**Problem.** An electron scatters from a fixed proton at 13.6 eV, where its wave number is $k=1/a_0$. Find the Coulomb strength $\eta$ twice: first from a ratio of angles, then from two heights. For this pair $\eta=-1/(ka_0)$, but keep that aside until the end.

The curves come from the exact nonrelativistic solution without spin. The yellow one collects the scattering amplitude $f_C$, weighted with $x=\cos\theta$, from all angles beyond a cut-off $\theta_0$. The magenta one is the term that stands in for the excluded forward cone.

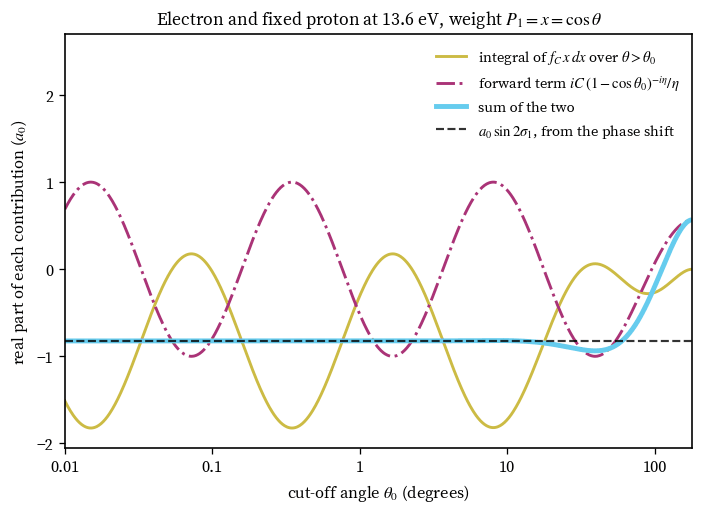

**Step 1: the angles.** Close to the forward direction, $1-\cos\theta_0\approx\theta_0^2/2$. The factor $(1-\cos\theta_0)^{-i\eta}$ therefore has a phase that changes by $2|\eta|\ln R$ when the angle grows by a factor $R$. Between neighbouring crests this change is $2\pi$, so

$$|\eta|=\frac{\pi}{\ln R}.$$

Read the angles of the two magenta crests to the left of 1° and divide the larger by the smaller. The ratio is about 23, which gives $|\eta|\approx3.14/3.14=1.0$. The next crest, near 10°, repeats the same step along the logarithmic axis. The rhythm gives the strength of the force but not its sign; the heights will supply that.

**Step 2: the heights.** Now use only the two ends of the light blue curve.

- *Left end.* As the excluded cone shrinks, the yellow and magenta swings cancel, and what remains is the p-wave value $a_0\sin2\sigma_1$. Here $\sigma_l$ is the Coulomb phase shift for angular momentum $l$. Read the plateau, take the arcsine and halve it: $\sigma_1\approx-0.48$ rad.
- *Right end.* At 180° the yellow integral covers no angles, so the forward term stands alone. The same would happen with the constant weight $P_0=1$, which has the same forward term because both weights equal 1 at $\theta=0$. For that constant weight, integral plus forward term is independent of the cut-off and equals the s-wave value $a_0\sin2\sigma_0$. The right-hand height therefore gives $\sigma_0\approx0.30$ rad.

One plot made with a p-wave weight thus contains both phase shifts.

**Step 3: the connection.** The Coulomb phase shifts are $\sigma_l=\arg\Gamma(l+1+i\eta)$. Since $\Gamma(2+i\eta)=(1+i\eta)\,\Gamma(1+i\eta)$, the two differ by the phase of $1+i\eta$:

$$\tan(\sigma_1-\sigma_0)=\eta.$$

The heights give $\tan(-0.48-0.30)=\tan(-0.78)\approx-1.0$, in agreement with the spacing of the crests.

**Step 4: the other arcsines.** A sine does not fix its angle: each $\sigma$ could be replaced by $\pi/2-\sigma$. Replacing only one gives $|\eta|$ between 5 and 6. Crests would then follow each other by a factor of less than 2 in angle, and the magenta curve plainly doesn't do that. Replacing both turns the tangent into $+1$, which the rhythm allows. But $\eta=+1$ would make $\sigma_0=\arg\Gamma(1+i)\approx-0.30$ rad, and the light blue curve would end at $-0.57\,a_0$. It ends at the same height above zero, so $\eta$ is negative: the force attracts. The value set aside at the start, $\eta=-1/(ka_0)=-1$, agrees.

**What links the two readings.** The crest spacing describes how the amplitude's phase winds towards the forward direction. The heights compare two angular momenta. Both are governed by the single number $\eta$, so a change in one must appear in the other.

**The same method at another energy.** At four times the energy, $k=2/a_0$ and $\eta=-\tfrac12$. The crests should then be separated by a factor $e^{2\pi}\approx535$ in angle, and the phase shifts should differ by $\arctan(-\tfrac12)\approx-0.46$ rad. Before taking the arcsines, divide the heights by the new unit $1/k=a_0/2$.